# Bond-pair parameters of ethane from readings of the Hylleraas functional

The Hylleraas functional assigns an energy to any guess at the first-order wavefunction. For the lowest zeroth-order state its minimum is the second-order energy. This page proves that bound and then works backwards: four rounded values of the functional for a model of ethane give the couplings, gaps and pair energies of its bonds, each with limits that follow from the rounding.

## The functional and the bound

We work in a finite orbital basis at fixed electron number. Write $H(g)=H_0+gV$, with the full Hamiltonian at $g=1$. The parts $H_0$ and $V$ are finite matrices, which we take to be Hermitian. Let $\Phi$ be the normalised, nondegenerate **lowest** eigenstate of $H_0$, with eigenvalue $E_0$. The other orthonormal eigenstates $|\mu\rangle$ then lie above it by gaps $\Delta_\mu>0$.

Expand the state as $\Phi+g\Psi_1+\dots$ with $\langle\Phi|\Psi_1\rangle=0$, and the energy as $E_0+gE_1+g^2E_2+\dots$. The terms of first order in the Schrödinger equation give $E_1=\langle\Phi|V|\Phi\rangle$ and

$$
(H_0-E_0)\Psi_1=-(V-E_1)\Phi . \tag{1}
$$

Projecting the second-order terms on $\Phi$ and using (1) gives

$$
E_2=\langle\Phi|V|\Psi_1\rangle=-\langle\Psi_1|H_0-E_0|\Psi_1\rangle=-\sum_\mu\frac{|\langle\mu|V|\Phi\rangle|^2}{\Delta_\mu}. \tag{2}
$$

For any trial vector $t$, which need not be normalised, the Hylleraas functional is

$$
J_2[t]=2\,\mathrm{Re}\,\langle t|V-E_1|\Phi\rangle+\langle t|H_0-E_0|t\rangle . \tag{3}
$$

To compare it with $E_2$, abbreviate $A=H_0-E_0$ and expand:

$$
\langle t-\Psi_1|A|t-\Psi_1\rangle=\langle t|A|t\rangle-2\,\mathrm{Re}\,\langle t|A|\Psi_1\rangle+\langle\Psi_1|A|\Psi_1\rangle .
$$

By (1) the middle term, with its sign, equals $2\,\mathrm{Re}\,\langle t|V-E_1|\Phi\rangle$. By (2) the last term equals $-E_2$. Hence

$$
J_2[t]-E_2=\langle t-\Psi_1|H_0-E_0|t-\Psi_1\rangle=\sum_\mu\Delta_\mu\,|\langle\mu|t-\Psi_1\rangle|^2\ \ge\ 0 . \tag{4}
$$

Every value of $J_2$ is therefore an upper bound to $E_2$, and errors in the amplitudes $\langle\mu|t\rangle$ enter quadratically. Equality holds when $t$ differs from $\Psi_1$ by a multiple of $\Phi$. The inequality uses the premise that $\Phi$ is lowest: a state below $\Phi$ would have $\Delta_\mu<0$, and an error along that state would put $J_2$ below $E_2$.

## The bond-pair model

Let $\Phi$ be a closed-shell determinant of real, orthonormal, localised orbitals: two carbon cores, one C–C bond and six C–H bonds. Each bonding orbital $b$ has an antibonding partner $\bar b$ among the orthonormal unoccupied orbitals. We take the six C–H bonds to be equivalent.

Choose $H_0=\sum_p\varepsilon_p\hat n_p$, where $\hat n_p$ counts the electrons in orbital $p$ and $\varepsilon_p$ is the diagonal element of the Fock matrix. The rest of the Hamiltonian, including the off-diagonal Fock elements, belongs to $V$. Every determinant is then an eigenstate of $H_0$. We assume that all occupied $\varepsilon_p$ lie below all unoccupied ones, which makes $\Phi$ the nondegenerate lowest state.

The trial vectors are built from the seven determinants in which both electrons of a bond move to its partner:

$$
D_b=a^\dagger_{\bar b\uparrow}a^\dagger_{\bar b\downarrow}a_{b\downarrow}a_{b\uparrow}\Phi,\qquad t=\sum_b x_bD_b ,
$$

with real amplitudes $x_b$. The Slater–Condon rules give the coupling, and $H_0$ gives the gap:

$$
K_b=\langle D_b|V|\Phi\rangle=(b\bar b|b\bar b),\qquad \Delta_b=2(\varepsilon_{\bar b}-\varepsilon_b).
$$

Here $(b\bar b|b\bar b)$ is the exchange integral in chemists' notation. The $D_b$ are orthonormal eigenstates of $H_0$, so (3) separates into one parabola per bond:

$$
J_2=\sum_b j_b(x_b),\qquad j_b(x)=2K_bx+\Delta_bx^2 . \tag{5}
$$

Dropping the bond index and completing the square gives the one-bond form of (4):

$$
j(x)=e+\Delta\,(x-x^\ast)^2,\qquad x^\ast=-\frac{K}{\Delta},\qquad e=-\frac{K^2}{\Delta}. \tag{6}
$$

We call $e$ the pair energy and define the intrabond energy $E_{\mathrm{bond}}=e_{\mathrm{CC}}+6e_{\mathrm{CH}}$. It consists of seven terms of the sum (2). None of the remaining terms is positive, so for these trial vectors

$$
E_2\le E_{\mathrm{bond}}\le J_2[t]. \tag{7}
$$

## The data and the problem

A calculation reports $J_2$ for trial vectors with a single nonzero amplitude. For each type of bond it is run at $x=-s$ and $x=-2s$, with $s$ = 0.03. The readings below were made for this exercise and are rounded to the nearest 1 meV. Everything inferred from them describes the model and is no measured property of ethane.

| Bond | $j_1$, reading at $x=-s$ (meV) | $j_2$, reading at $x=-2s$ (meV) |
|---|---|---|
| C–C | −157 | −185 |
| C–H | −200 | −286 |

Each reading is off by at most $\eta$ = 0.5 meV. The problem is to find $K$, $\Delta$, $x^\ast$ and $e$ for both types of bond, and to enclose $E_{\mathrm{bond}}$ between limits.

One limit needs no fit. By (5), the trial vector with all seven amplitudes equal to $-2s$ has a value that is the sum of seven readings, to within $7\eta$. By (7), $E_{\mathrm{bond}}$ is then at most -1897.5 meV.

## Inverting the readings

A hat on a parameter marks its inferred value. Each parabola passes through the origin, so two readings fix it:

$$
j_1=-2\hat Ks+\hat\Delta s^2,\qquad j_2=-4\hat Ks+4\hat\Delta s^2 .
$$

The combination $j_2-4j_1$ removes the gap, and $j_2-2j_1$ removes the coupling:

$$
\hat K=\frac{j_2-4j_1}{4s},\qquad \hat\Delta=\frac{j_2-2j_1}{2s^2}. \tag{8}
$$

Measure amplitudes in steps by $u=-x/s$, so that the readings sit at $u=1$ and $u=2$. For $\hat\Delta>0$ the fitted parabola has its minimum at $\hat x=-s\hat u$, where

$$
\hat u=\frac{j_2-4j_1}{2(j_2-2j_1)},\qquad \hat e=-\frac{(j_2-4j_1)^2}{8(j_2-2j_1)}. \tag{9}
$$

| Inferred quantity | C–C | C–H |
|---|---|---|
| Coupling $\hat K$ (eV) | 3.692 | 4.283 |
| Gap $\hat\Delta$ (eV) | 71.67 | 63.33 |
| Position $\hat u$ of the minimum | 1.717 | 2.254 |
| Amplitude $\hat x$ | -0.05151 | -0.06763 |
| Pair energy $\hat e$ (meV) | -190.16 | -289.69 |

The fitted intrabond energy is $\hat E_{\mathrm{bond}}=\hat e_{\mathrm{CC}}+6\hat e_{\mathrm{CH}}$ = -1928.3 meV.

## How the reading errors carry through

Write $j_1=j(-s)+\delta_1$ and $j_2=j(-2s)+\delta_2$, with $|\delta_1|,|\delta_2|\le\eta$. We derive worst-case limits, which need no assumption about the distribution of the errors.

### Coupling and gap

Equations (8) are linear in the readings, so the errors $\delta K=\hat K-K$ and $\delta\Delta=\hat\Delta-\Delta$ obey

$$
\delta K=\frac{\delta_2-4\delta_1}{4s},\quad |\delta K|\le\frac{5\eta}{4s};\qquad
\delta\Delta=\frac{\delta_2-2\delta_1}{2s^2},\quad |\delta\Delta|\le\frac{3\eta}{2s^2}. \tag{10}
$$

For both types of bond the limits are 0.021 eV on the coupling and 0.83 eV on the gap. The true gap is at least $\Delta_{\min}=\hat\Delta-3\eta/(2s^2)$. What follows requires $\Delta_{\min}>0$, that is $j_2-2j_1>3\eta$, and both rows of data satisfy this.

### Amplitude

The residual of the first-order equation (1) at the inferred amplitude is $r=K+\Delta\hat x=\Delta(\hat x-x^\ast)$. The fitted parameters satisfy $\hat K+\hat\Delta\hat x=0$. Subtracting this and inserting (10) gives

$$
r=-(\delta K+\hat x\,\delta\Delta)=-\frac{4(\hat u-1)\,\delta_1+(1-2\hat u)\,\delta_2}{4s}.
$$

Therefore

$$
|r|\le\rho=\frac{\eta}{4s}\bigl(4|\hat u-1|+|2\hat u-1|\bigr),\qquad |\hat x-x^\ast|\le\frac{\rho}{\Delta_{\min}}. \tag{11}
$$

The amplitude error is of first order in the reading errors. By (6), its cost in the true functional is of second order:

$$
0\le j(\hat x)-e=\frac{r^2}{\Delta}\le q,\qquad q=\frac{\rho^2}{\Delta_{\min}}. \tag{12}
$$

### Pair energy

The fitted minimum $\hat e$ is a value of the fitted parabola, so it contains a further error. The fitted and true parabolas differ by a quadratic in $u$ that equals $0$, $\delta_1$ and $\delta_2$ at $u=0$, $1$ and $2$. Lagrange interpolation gives this difference as $w_1\delta_1+w_2\delta_2$, with

$$
w_1=u(2-u),\qquad w_2=\tfrac12u(u-1).
$$

Evaluate the difference at $\hat u$ and use (12):

$$
\hat e-e=w_1(\hat u)\,\delta_1+w_2(\hat u)\,\delta_2+\frac{r^2}{\Delta}. \tag{13}
$$

No expansion in the errors was made. The first two terms can have either sign, and the magnitude of their sum is at most $\ell=\eta\,(|w_1|+|w_2|)$. The last term lies between $0$ and $q$. Thus

$$
\hat e-\ell-q\ \le\ e\ \le\ \hat e+\ell . \tag{14}
$$

| Error limit | C–C | C–H |
|---|---|---|
| Residual, $\rho$ (eV) | 0.0221 | 0.0355 |
| Amplitude, $\rho/\Delta_{\min}$ | 0.00031 | 0.00057 |
| Linear energy term, $\ell$ (meV) | 0.551 | 0.994 |
| Quadratic energy term, $q$ (meV) | 0.0069 | 0.0202 |

The position of the minimum explains the different values of $\ell$. For $1\le\hat u\le2$ both weights are nonnegative, and $\ell=\eta\hat u(3-\hat u)/2\le9\eta/8$. This is the C–C case. For $\hat u>2$ the weight $w_1$ is negative, and $\ell=\eta\hat u(3\hat u-5)/2$ grows quadratically as the minimum moves beyond the second reading. This is the C–H case. There the errors $\delta_1=-\eta$, $\delta_2=\eta$ reach the lower limit in (14), so these two readings permit no higher one.

The limit $\ell$ stays nearly flat while the minimum lies between the two readings, then climbs steeply beyond the kink at $\hat u=2$, where $w_1$ changes sign. The figure plots $\ell$ and its parts $\eta|w_1|$ and $\eta|w_2|$ against $\hat u$ for $\eta$ = 0.5 meV: one part falls as the other rises up to the kink, and both rise after it. The C–C bond, at $\hat u$ = 1.717, lies on the flat stretch, and the C–H bond, at $\hat u$ = 2.254, on the steep one.

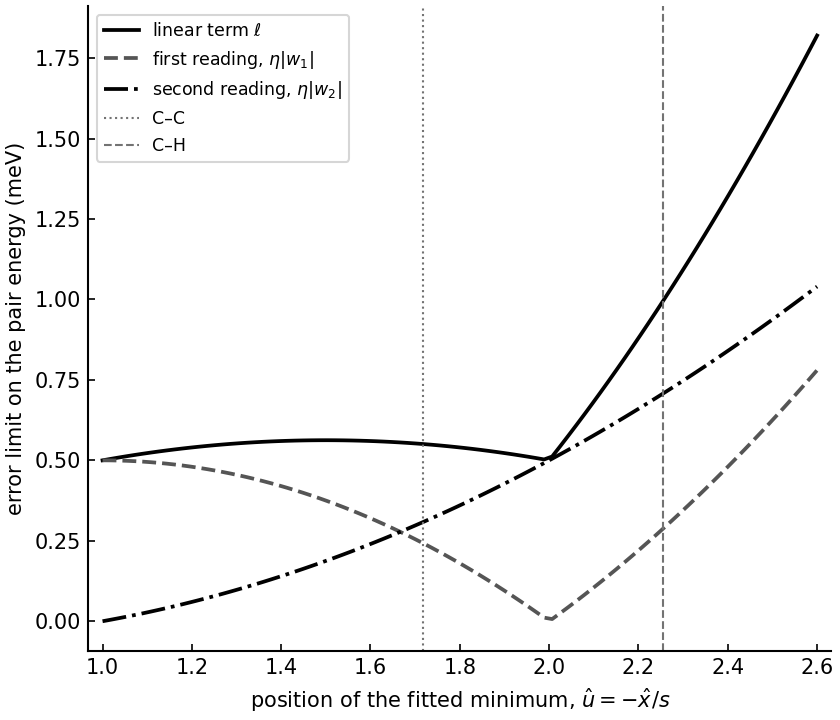

### Sum over the bonds

The same two C–H readings serve all six bonds, so their error is multiplied by six. The totals are $L=\ell_{\mathrm{CC}}+6\ell_{\mathrm{CH}}$ = 6.51 meV and $Q=q_{\mathrm{CC}}+6q_{\mathrm{CH}}$ = 0.128 meV. By (14), $E_{\mathrm{bond}}$ lies between $\hat E_{\mathrm{bond}}-L-Q$ = -1934.9 meV and $\hat E_{\mathrm{bond}}+L$ = -1921.8 meV. The linear term accounts for more than nine tenths of this width.

## One more reading removes the linear term

Evaluate the functional itself with all seven amplitudes set to the values $\hat x$ from (9), carried without further rounding. By (12) its value exceeds $E_{\mathrm{bond}}$ by at most $Q$, and $L$ does not enter.

The reading for this run, also made for the exercise, is $J_{\mathrm{run}}$ = -1923.50 meV, rounded to the nearest 0.01 meV. Its error is at most $\eta'$ = 0.005 meV, so

$$
J_{\mathrm{run}}-\eta'-Q\ \le\ E_{\mathrm{bond}}\ \le\ J_{\mathrm{run}}+\eta' . \tag{15}
$$

The limits are now -1923.633 meV and -1923.495 meV. The interval is narrower by a factor of 95, although the amplitudes still come from the four coarse readings.

The fitted value $\hat E_{\mathrm{bond}}$ lies 4.7 meV below the new lower limit. The minimum of a parabola fitted to rounded readings can therefore fall below the energy it estimates, because (4) applies to values of the true functional. By (7), the upper limit in (15) also bounds the full $E_2$. The lower limit applies to $E_{\mathrm{bond}}$, since the readings contain none of the other terms of (2).

## Comparison with the generating parameters

The readings were generated from (5) with the assumed model parameters in the first two rows below.

| Quantity | C–C | C–H |
|---|---|---|
| Assumed $K$ (eV) | 3.7 | 4.3 |
| Assumed $\Delta$ (eV) | 72 | 64 |
| $x^\ast$ | -0.05139 | -0.06719 |
| $e$ (meV) | -190.14 | -288.91 |
| Error of the fit, $\hat e-e$ (meV) | -0.025 | -0.782 |
| Excess of the functional, $j(\hat x)-e$ (meV) | 0.0011 | 0.0126 |

All inferred values lie within the limits (10), (11) and (14). The model's intrabond energy is -1923.576 meV, inside the interval (15).

Since $|e|=\Delta\,(x^\ast)^2$, equation (6) can be written in relative form:

$$
\frac{j(\hat x)-e}{|e|}=\left(\frac{\hat x-x^\ast}{x^\ast}\right)^2 .
$$

For a C–H bond the inferred amplitude is off by 0.66 %, and the functional evaluated at that amplitude lies above the pair energy by 0.0044 % of its magnitude.